# Thermal noise on a shared node of unit capacitors

A charge-domain computing column has $N$ equal unit capacitors $C$. Each samples either $0$ or $V_\mathrm{DD}$ through its own switch, and the capacitors are then joined into one node. The number $k$ of capacitors that sampled $V_\mathrm{DD}$ is the result to be read.

**Premises and conventions**

- Each capacitor reaches thermal equilibrium with an ideal voltage source at temperature $T$ before its switch opens. Opening the switch freezes the charge without adding any.
- The sampling errors of different capacitors are independent.
- Joining conserves the total charge, and the connection adds no capacitance. The node voltage means total charge divided by total capacitance.
- The readout adds no noise. Its thresholds lie midway between neighbouring levels.
- One count is the change of node voltage when $k$ changes by one. The symbol $\sigma$ denotes a standard deviation.

The requirement is that $z$ standard deviations stay within half a count. The exercise sets $T=$ 77 K, $V_\mathrm{DD}=$ 0.6 V, $N=$ 256 and $z=$ 6.

## A wrong attempt

**This attempt is wrong. Look for the faulty line as you read.**

**W1.** One unit capacitor freezes a voltage noise of variance $k_\mathrm{B}T/C$.

**W2.** The shared node is made of such capacitors, so its noise variance is also
$$\sigma_\text{node}^2=\frac{k_\mathrm{B}T}{C}.$$

**W3.** One more capacitor at $V_\mathrm{DD}$ adds the charge $CV_\mathrm{DD}$ to a node of capacitance $NC$. One count is therefore $V_\mathrm{DD}/N$, and the noise in counts is
$$\sigma_k=\frac{N}{V_\mathrm{DD}}\sqrt{\frac{k_\mathrm{B}T}{C}}.$$

**W4.** Setting $z\sigma_k<\tfrac12$ gives
$$C>\frac{4z^2N^2k_\mathrm{B}T}{V_\mathrm{DD}^2}.$$

With the numbers of the exercise, this wrong floor is 27.9 fF per unit capacitor.

## The symptom

**Predict:** what variance of the total charge does W2 imply, and what variance do the separate capacitors supply?

The node has capacitance $NC$, so its charge noise is $NC$ times its voltage noise. W2 therefore implies
$$\operatorname{Var}(Q)=(NC)^2\,\frac{k_\mathrm{B}T}{C}=N^2Ck_\mathrm{B}T.$$

By W1, each capacitor carries a charge variance $C^2\,k_\mathrm{B}T/C=Ck_\mathrm{B}T$. Variances of independent charges add, so the capacitors together bring
$$\operatorname{Var}(Q)=NCk_\mathrm{B}T.$$

Joining the capacitors conserves the total charge, so both expressions should describe the same quantity. They differ by a factor $N$, which is a contradiction for every $N>1$.

## The faulty line

**Predict:** which of W1 to W4 has to go?

The faulty line is **W2**. It assigns the noise of a single capacitor to the shared node. The variance $N^2Ck_\mathrm{B}T$ would result if all $N$ capacitors had frozen the same error, because equal errors add in amplitude. The premise is that the errors are independent. W3 uses the correct size of a count, and W4 rearranges the inequality correctly, but both inherit the variance from W2.

## The mended derivation

**Step 1: one capacitor.** Let the source voltage be $V_s$ and the capacitor voltage $V_s+v$. Apart from a constant, the energy of capacitor and source together is
$$\tfrac12C(V_s+v)^2-C(V_s+v)V_s=\tfrac12Cv^2-\tfrac12CV_s^2.$$
The last term does not depend on $v$. The Boltzmann distribution of the error is therefore proportional to $\exp[-Cv^2/(2k_\mathrm{B}T)]$, with
$$\langle v\rangle=0,\qquad \langle v^2\rangle=\frac{k_\mathrm{B}T}{C}.$$
This confirms W1, for either sampled level.

**Predict:** when the capacitors are joined, do their voltages add or average?

**Step 2: the shared node.** Write the sampled voltages as $V_i=b_iV_\mathrm{DD}+v_i$, where $b_i$ is 0 or 1 and $k=\sum_i b_i$. Charge conservation gives
$$V_\text{node}=\frac{1}{NC}\sum_{i=1}^{N}CV_i=\frac{k}{N}V_\mathrm{DD}+\frac1N\sum_{i=1}^{N}v_i.$$
The voltages average. The first term confirms that one count is $V_\mathrm{DD}/N$.

**Predict:** what does averaging do to the variance of $N$ independent errors?

**Step 3: the noise of the average.** The cross terms $\langle v_iv_j\rangle$ with $i\ne j$ vanish, because the errors are independent and have zero mean. What remains is
$$\sigma_\text{node}^2=\frac1{N^2}\,N\,\frac{k_\mathrm{B}T}{C}=\frac{k_\mathrm{B}T}{NC}.$$
Multiplying by $(NC)^2$ gives the charge variance $NCk_\mathrm{B}T$, so the contradiction is gone.

**Step 4: noise in counts.** Dividing by the size of one count gives
$$\sigma_k=\frac{\sqrt{k_\mathrm{B}T/(NC)}}{V_\mathrm{DD}/N}=\frac{1}{V_\mathrm{DD}}\sqrt{\frac{Nk_\mathrm{B}T}{C}}.$$

**Predict:** the node voltage noise falls as $N$ grows at fixed $C$. Does the noise in counts fall too?

It rises as $\sqrt N$. The voltage noise shrinks as $1/\sqrt N$, while the count shrinks faster, as $1/N$.

**Step 5: the floor.** The condition $z\sigma_k<\tfrac12$ has positive quantities on both sides, so it may be squared:
$$\frac{z^2Nk_\mathrm{B}T}{CV_\mathrm{DD}^2}<\frac14
\quad\Longrightarrow\quad
\boxed{C>\frac{4z^2Nk_\mathrm{B}T}{V_\mathrm{DD}^2}}$$

## The size of the error

**Predict:** by what factor does the slip inflate the noise, and by what factor the capacitance?

The wrong noise is too large by $\sqrt N$, here a factor of 16. The required capacitance depends on the square of the noise, so the wrong floor is too large by $N$, here a factor of 256.

| Quantity at 77 K and 0.6 V | Wrong | Mended |
|---|---:|---:|
| Floor on one unit capacitor, in fF | 27.9 | 0.109 |
| Floor on the total capacitance $NC$, in fF | 7130 | 27.9 |

The slip can also reverse a design decision. Take a trial unit capacitor of 1 fF, set by the exercise. One count is 2.34 mV.

| Quantity for the trial capacitor | Wrong | Mended |
|---|---:|---:|
| Node noise $\sigma_\text{node}$, in mV | 1.03 | 0.0644 |
| Noise $\sigma_k$, in counts | 0.440 | 0.0275 |
| Margin used, $z\sigma_k$, in counts | 2.64 | 0.165 |

The limit is half a count. The wrong attempt rejects the trial capacitor, while the mended derivation accepts it under the stated premises.

The plot below shows the margin used, $z\sigma_k$, against the unit capacitance $C$ for both derivations, with $T=$ 77 K, $V_\mathrm{DD}=$ 0.6 V, $N=$ 256 and $z=$ 6 held fixed. The mended curve meets the limit of half a count at 0.109 fF, the wrong one only at 27.9 fF. The trial capacitor lies between these two floors, so the curves give opposite verdicts on it.

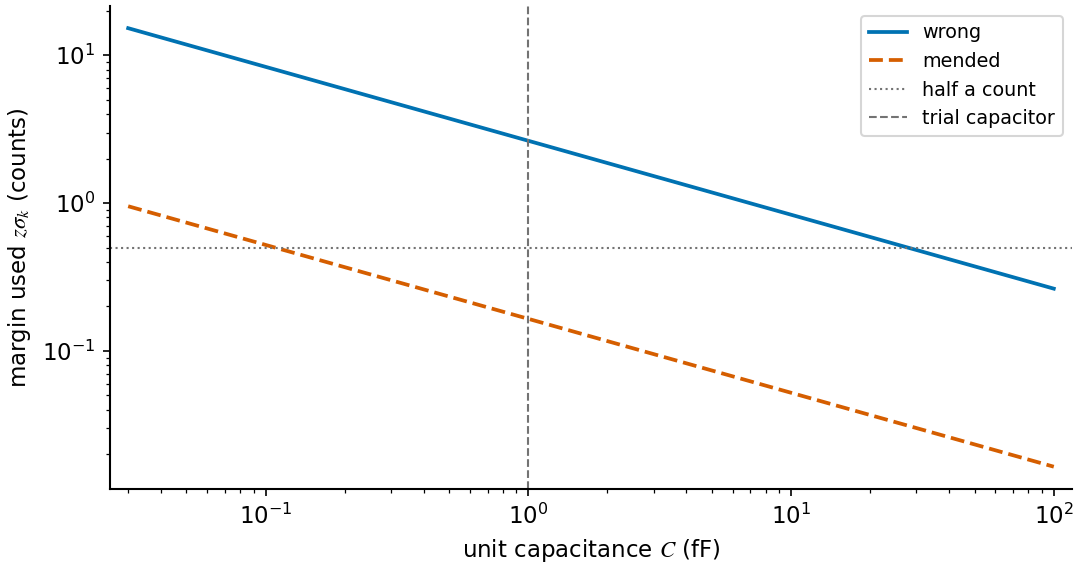

## One last prediction

Suppose $N$ doubles while $T$, $V_\mathrm{DD}$ and $z$ stay fixed. What happens to the floor on each unit capacitor, and to the floor on the total capacitance?

The unit floor is proportional to $N$, so it doubles. The total floor is
$$NC>\frac{4z^2N^2k_\mathrm{B}T}{V_\mathrm{DD}^2},$$
so it quadruples. The right-hand side equals the wrong floor of W4: the slip demands from each unit capacitor what the whole node needs.